\section*{Response of the droplet boundary of an indium adlayer on $c$-plane GaN}

\subsection*{Question}

A $c$-plane GaN layer grows by molecular-beam epitaxy under constant fluxes $J_{\mathrm{Ga}}$ of gallium, $J_{\mathrm{N}}$ of active nitrogen and $J_{\mathrm{In}}$ of indium, which serves as a surfactant. Amounts are counted in monolayers (ML), one ML being one atom per cation site of a $c$ plane, and fluxes in ML/s. The absolute substrate temperature is $T$, and $k$ is Boltzmann's constant. Use the following model.

\begin{enumerate}
\item The surface is laterally uniform, each arriving metal atom sticks, and the crystal does not decompose.
\item The fluxes obey $J_{\mathrm{Ga}}\le J_{\mathrm{N}}$, and each Ga atom is incorporated. Nitrogen that finds no partner leaves the surface. Indium is incorporated at a rate $J_{\mathrm{inc}}$, which is zero unless stated otherwise.
\item The In adlayer holds at most the coverage $\theta_s$. At a coverage $\theta\le\theta_s$ it desorbs at the rate $(\theta/\theta_s)J_{\mathrm{des}}(T)$, where
\begin{equation}\label{eq:des}
J_{\mathrm{des}}(T)=A\exp\left(-\frac{E}{kT}\right)
\end{equation}
is the desorption flux of the saturated adlayer. The positive constants $A$, $E$ and $\theta_s$ depend neither on temperature nor on the fluxes.
\item Indium in excess of $\theta_s$ forms droplets without a nucleation barrier. The droplets keep the adlayer saturated while they exist. The model gives them no area and no evaporation of their own.
\end{enumerate}

Take the assumed parameters $A=1.0 \times 10^{13}$~ML/s, $E=2.5$~eV and $\theta_s=2$~ML; all numerical results are those of this model. The reference state has $J_{\mathrm{Ga}}=J_{\mathrm{N}}=0.3$~ML/s, $J_{\mathrm{In}}=0.2$~ML/s and the temperature $T_0=935$~K.

In part (a), derive the condition for steady growth without droplets and the boundary temperature $T_b$, and locate the reference state. In each later part, start from the reference state, predict the sign and size of the effect by reasoning, and then calculate it.

\begin{itemize}
\item[(b)] The In flux is doubled, or halved. If droplets form, find when they appear and how much In they hold $600$~s after the change.
\item[(c)] The temperature is lowered, or raised, by $25$~K.
\item[(d)] The growth rate is doubled by doubling $J_{\mathrm{Ga}}$ and $J_{\mathrm{N}}$ together.
\item[(e)] The desorption energy is raised by $\Delta E=0.1$~eV at fixed $A$.
\item[(f)] The prefactor $A$ is multiplied by 10 at fixed $E$.
\item[(g)] The Ga flux is lowered by $\Delta J=0.05$~ML/s at fixed $J_{\mathrm{N}}$, first with no In incorporated, then with all the spare nitrogen binding In.
\end{itemize}

\subsection*{Solution}

\subsubsection*{(a) The boundary and its response}

Let $n$ be the amount of In on the surface, adlayer and droplets together. The excess flux $J_x=J_{\mathrm{In}}-J_{\mathrm{inc}}$ is the part of the supply that the crystal does not take up. Conservation of In atoms gives
\begin{equation}\label{eq:balance}
\frac{dn}{dt}=J_x-J_{\mathrm{des}}(T)\,\min\left(\frac{n}{\theta_s},\,1\right).
\end{equation}
As long as $n\le\theta_s$ the equation is linear, and at constant fluxes and temperature its solution is
\begin{equation}\label{eq:relax}
n(t)=s\theta_s+\bigl[n(0)-s\theta_s\bigr]e^{-t/\tau},\qquad
s=\frac{J_x}{J_{\mathrm{des}}},\qquad
\tau=\frac{\theta_s}{J_{\mathrm{des}}}.
\end{equation}
The load $s$ compares the excess flux with the largest flux that the adlayer can desorb. For $s\le1$, a surface that starts without droplets tends to the coverage $s\theta_s$ and does not pass $\theta_s$. For $s>1$, the amount $n$ reaches $\theta_s$ in a finite time and then rises at the constant rate $J_x-J_{\mathrm{des}}$, so that droplets grow and no steady state exists. Steady growth without droplets therefore requires
\begin{equation}\label{eq:cond}
J_{\mathrm{In}}\le J_{\mathrm{inc}}+J_{\mathrm{des}}(T).
\end{equation}
When all the nitrogen is consumed, $J_{\mathrm{Ga}}+J_{\mathrm{inc}}=J_{\mathrm{N}}$. Adding $J_{\mathrm{Ga}}$ to both sides of \eqref{eq:cond} then gives, for the total metal flux $J_M=J_{\mathrm{Ga}}+J_{\mathrm{In}}$,
\begin{equation}\label{eq:total}
J_M\le J_{\mathrm{N}}+J_{\mathrm{des}}(T),\qquad J_x=J_M-J_{\mathrm{N}}.
\end{equation}
For a surfactant that is not incorporated, $J_x=J_{\mathrm{In}}$: the whole In flux has to leave by desorption.

The flux $J_{\mathrm{des}}$ rises monotonically with $T$ from zero towards $A$. For $0<J_x<A$ the equation $J_{\mathrm{des}}(T_b)=J_x$ thus has one root,
\begin{equation}\label{eq:Tb}
T_b=\frac{E}{kL},\qquad L=\ln\frac{A}{J_x}.
\end{equation}
Droplets form for $T<T_b$ and do not form for $T\ge T_b$. Logarithmic differentiation of \eqref{eq:Tb} gives the response to small changes,
\begin{equation}\label{eq:diff}
\frac{dT_b}{T_b}=\frac{dE}{E}+\frac{1}{L}\left(\frac{dJ_x}{J_x}-\frac{dA}{A}\right).
\end{equation}
A small relative change of $J_x$ or $A$ acts on $T_b$ more weakly, by the factor $1/L$, than the same relative change of $E$.

For finite changes $J_x\to rJ_x$ and $A\to aA$ at fixed $E$, the logarithm $L$ becomes $L(1-u)$, and for $u<1$ the boundary moves by
\begin{equation}\label{eq:shift}
\Delta T_b=T_b\,\frac{u}{1-u},\qquad u=\frac{\ln(r/a)}{L}.
\end{equation}
The term of first order, $T_bu$, will serve as the estimate. The shift exceeds it by $T_bu^2/(1-u)$, which is positive for $u\ne0$. Hence the estimate understates a rise of the boundary and overstates the size of a fall.

In the reference state $L=31.5$ and $T_b=919.7$~K; from here on $L$ and $T_b$ denote these values. The substrate is hotter than the boundary by the margin $T_0-T_b=15.3$~K, so there are no droplets. The desorption flux is $J_{\mathrm{des}}(T_0)=0.335$~ML/s, the load is $s_0=0.598$, the steady coverage is $1.20$~ML, and $\tau=5.98$~s. The temperature scale for changes of flux or prefactor is $T_b/L=29.2$~K.

\subsubsection*{(b) Indium flux doubled or halved}

\emph{Reasoning.} A larger In supply needs faster desorption, and so a hotter surface: the boundary rises. The flux enters through a logarithm, so doubling should move the boundary by about $(T_b/L)\ln2=20.2$~K. This exceeds the margin, and droplets are expected. Halving should lower the boundary by about as much.

\emph{Calculation.} With $r=2$ and $a=1$, equation \eqref{eq:shift} gives $\Delta T_b=+20.7$~K. The new boundary, $940.4$~K, lies above $T_0$, and the load is $2s_0=1.20$. Put $n(0)=s_0\theta_s$ and $s=2s_0$ in \eqref{eq:relax}. The adlayer saturates when $2s_0-s_0e^{-t/\tau}=1$, that is, at
\begin{equation}\label{eq:onset}
t_1=\tau\ln\frac{s_0}{2s_0-1}=6.69\ \mathrm{s}.
\end{equation}
After that, by \eqref{eq:balance}, the droplets hold
\begin{equation}\label{eq:store}
n-\theta_s=\bigl[2J_{\mathrm{In}}-J_{\mathrm{des}}(T_0)\bigr](t-t_1),
\end{equation}
where $J_{\mathrm{In}}$ is the reference flux. They gain $0.0653$~ML/s and contain $38.7$~ML at $t=600$~s.

With $r=1/2$ the shift is $\Delta T_b=-19.8$~K, smaller in size than the rise on doubling. The surface stays free of droplets, and the coverage halves to $0.598$~ML.

\subsubsection*{(c) Temperature lowered or raised}

\emph{Reasoning.} Equation \eqref{eq:Tb} does not contain the substrate temperature, so the boundary stays in place while the operating point moves. Cooling by $25$~K uses up more than the margin and should produce droplets. From \eqref{eq:des}, $d\ln J_{\mathrm{des}}/dT=1/w$ at $T_0$, with
\begin{equation}\label{eq:w}
w=\frac{kT_0^2}{E}=30.1\ \mathrm{K}.
\end{equation}
A temperature change $\delta$ thus multiplies the desorption flux by about $e^{\delta/w}$, which is $0.436$ on cooling and $2.29$ on heating. Heating should thin the adlayer.

\emph{Calculation.} The ratio of the two exponentials is
\begin{equation}\label{eq:ratio}
\frac{J_{\mathrm{des}}(T_0+\delta)}{J_{\mathrm{des}}(T_0)}
=\exp\left[\frac{\delta}{w\,(1+\delta/T_0)}\right].
\end{equation}
On cooling it equals $0.426$. The load becomes $1.40$, and once the adlayer has saturated the droplets gain $0.0573$~ML/s. On heating the ratio is $2.24$, the load is $0.266$, and the steady coverage falls to $0.533$~ML.

The steady coverage is $\theta_s/2$ where $J_{\mathrm{des}}=2J_{\mathrm{In}}$, and this is the equation for the boundary at doubled flux. The temperature window in which the adlayer is at least half saturated and carries no droplets therefore starts at $T_b$ and has the width $20.7$~K found in (b).

\subsubsection*{(d) Growth rate doubled}

\emph{Reasoning.} The added nitrogen is consumed by the added gallium. Neither the supply of In nor its desorption changes, so the boundary should not move.

\emph{Calculation.} The fluxes are now $J_M=0.80$~ML/s and $J_{\mathrm{N}}=0.60$~ML/s. By \eqref{eq:total} the excess is $0.20$~ML/s, as before. Hence $r=1$, $\Delta T_b=0$, and the load remains $s_0$.

The metal flux in \eqref{eq:total} has to include the gallium. Inserting the In flux alone would give, in the reference state, the negative excess $J_{\mathrm{In}}-J_{\mathrm{N}}=-0.10$~ML/s and no droplets at any temperature, in conflict with (c). That substitution assigns to In the nitrogen that Ga has already consumed.

\subsubsection*{(e) Desorption energy raised}

\emph{Reasoning.} A larger $E$ slows desorption at each temperature, so the boundary rises. Since $J_{\mathrm{des}}$ depends on $E$ and $T$ through $E/T$, the original desorption flux is restored by raising the temperature in the same proportion as the energy. That proportion is $\epsilon=\Delta E/E=4.0$\,\%. It is larger than the relative shift $(\ln2)/L=2.2$\,\% estimated for a doubled flux, so droplets are expected.

\emph{Calculation.} At fixed $L$, equation \eqref{eq:Tb} is linear in $E$, and the estimate coincides with the full shift:
\begin{equation}\label{eq:energy}
\Delta T_b=\epsilon T_b=\frac{\Delta E}{kL}=+36.8\ \mathrm{K}.
\end{equation}
At $T_0$ the load is multiplied by $\exp(\Delta E/kT_0)=3.46$ and becomes $2.07$, so droplets form. To avoid them at this temperature, the In flux must be reduced to $0.0967$~ML/s or less.

A change of flux gives the same shift of the boundary if $u/(1-u)=\epsilon$ in \eqref{eq:shift}. Solving for the flux factor gives
\begin{equation}\label{eq:equiv}
r=\exp\left(\frac{L\epsilon}{1+\epsilon}\right)=3.36.
\end{equation}

\subsubsection*{(f) Prefactor multiplied by 10}

\emph{Reasoning.} Desorption is faster at each temperature, so a cooler surface can dispose of the same supply: the boundary falls. Both $T_b$ and $s$ depend on $A$ and $J_x$ through their ratio, so the change acts on them like a tenfold reduction of the In flux. The estimate is $-(T_b/L)\ln10=-67.1$~K, and by (a) it overstates the size of the fall.

\emph{Calculation.} With $r=1$ and $a=10$, equation \eqref{eq:shift} becomes
\begin{equation}\label{eq:pref}
\Delta T_b=-T_b\,\frac{\ln10}{L+\ln10}=-62.6\ \mathrm{K}.
\end{equation}
The factor of 10 lowers the absolute boundary temperature by $6.8$\,\%. At $T_0$ the load falls to $0.0598$ and the steady coverage to $0.120$~ML, and no droplets form.

The plot below shows the boundary \eqref{eq:Tb} against the excess flux for the reference parameters, for $E$ raised by 0.1 eV at fixed $A$, and for $A$ multiplied by 10 at fixed $E$; droplets form below each curve. The operating point, where the lines $J_x=0.2$ ML/s and $T_0=935$ K cross, lies 15.3 K above the reference curve, below the curve for the larger $E$, and far above that for the larger $A$. Each curve meets the line $T_0$ at the largest excess flux that leaves the surface free of droplets, which is 0.335 ML/s for the reference parameters, 0.0967 ML/s for the larger $E$ and 3.35 ML/s for the larger $A$.

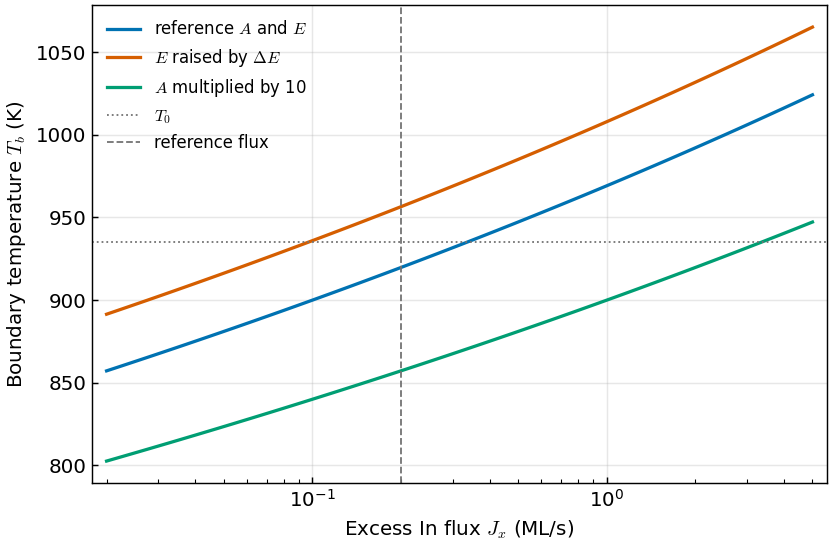

\subsubsection*{(g) Gallium flux lowered}

\emph{Reasoning.} Lowering the Ga flux leaves a nitrogen flux $\Delta J$ without a Ga partner. If this nitrogen leaves the surface, the In balance is untouched and the boundary stays. If it binds In, incorporation removes part of the In supply and the boundary falls. The excess flux is then multiplied by $r=1-\Delta J/J_{\mathrm{In}}=0.75$, and the estimate of the shift is $(T_b/L)\ln r=-8.4$~K.

\emph{Calculation.} In the first case $J_{\mathrm{inc}}=0$. The nitrogen is not all consumed, so the premise of \eqref{eq:total} is not met and \eqref{eq:cond} is the condition to use. It gives $J_x=J_{\mathrm{In}}$ and $\Delta T_b=0$, while the growth rate falls to $0.25$~ML/s.

In the second case $J_{\mathrm{inc}}=\Delta J$, with $A$, $E$ and $\theta_s$ kept at their assumed values. All the nitrogen is consumed, and \eqref{eq:total} gives
\begin{equation}\label{eq:inc}
J_x=J_M-J_{\mathrm{N}}=J_{\mathrm{In}}-\Delta J=0.15\ \mathrm{ML/s}.
\end{equation}
Equation \eqref{eq:shift} yields $\Delta T_b=-8.3$~K, and the load at $T_0$ is $0.448$. The growth rate stays at $J_{\mathrm{N}}$, but the layer is now the alloy $\mathrm{In}_x\mathrm{Ga}_{1-x}\mathrm{N}$ with $x=\Delta J/J_{\mathrm{N}}=0.167$.

\subsubsection*{Collected answers}

The shifts are measured from $T_b=919.7$~K. The load is taken at the operating temperature of each case, and droplets form where it exceeds 1.

\begin{center}
\begin{tabular}{lrrrl}
\hline
Change & Estimate (K) & $\Delta T_b$ (K) & Load $s$ & Droplets \\
\hline
None & $0$ & $0$ & $0.598$ & no \\
In flux doubled & $+20.2$ & $+20.7$ & $1.20$ & yes \\
In flux halved & $-20.2$ & $-19.8$ & $0.299$ & no \\
Cooled by $25$ K & $0$ & $0$ & $1.40$ & yes \\
Heated by $25$ K & $0$ & $0$ & $0.266$ & no \\
Growth rate doubled & $0$ & $0$ & $0.598$ & no \\
$E$ raised by $0.1$ eV & $+36.8$ & $+36.8$ & $2.07$ & yes \\
$A$ multiplied by 10 & $-67.1$ & $-62.6$ & $0.0598$ & no \\
Less Ga, no In incorporated & $0$ & $0$ & $0.598$ & no \\
Less Ga, In incorporated & $-8.4$ & $-8.3$ & $0.448$ & no \\
\hline
\end{tabular}
\end{center}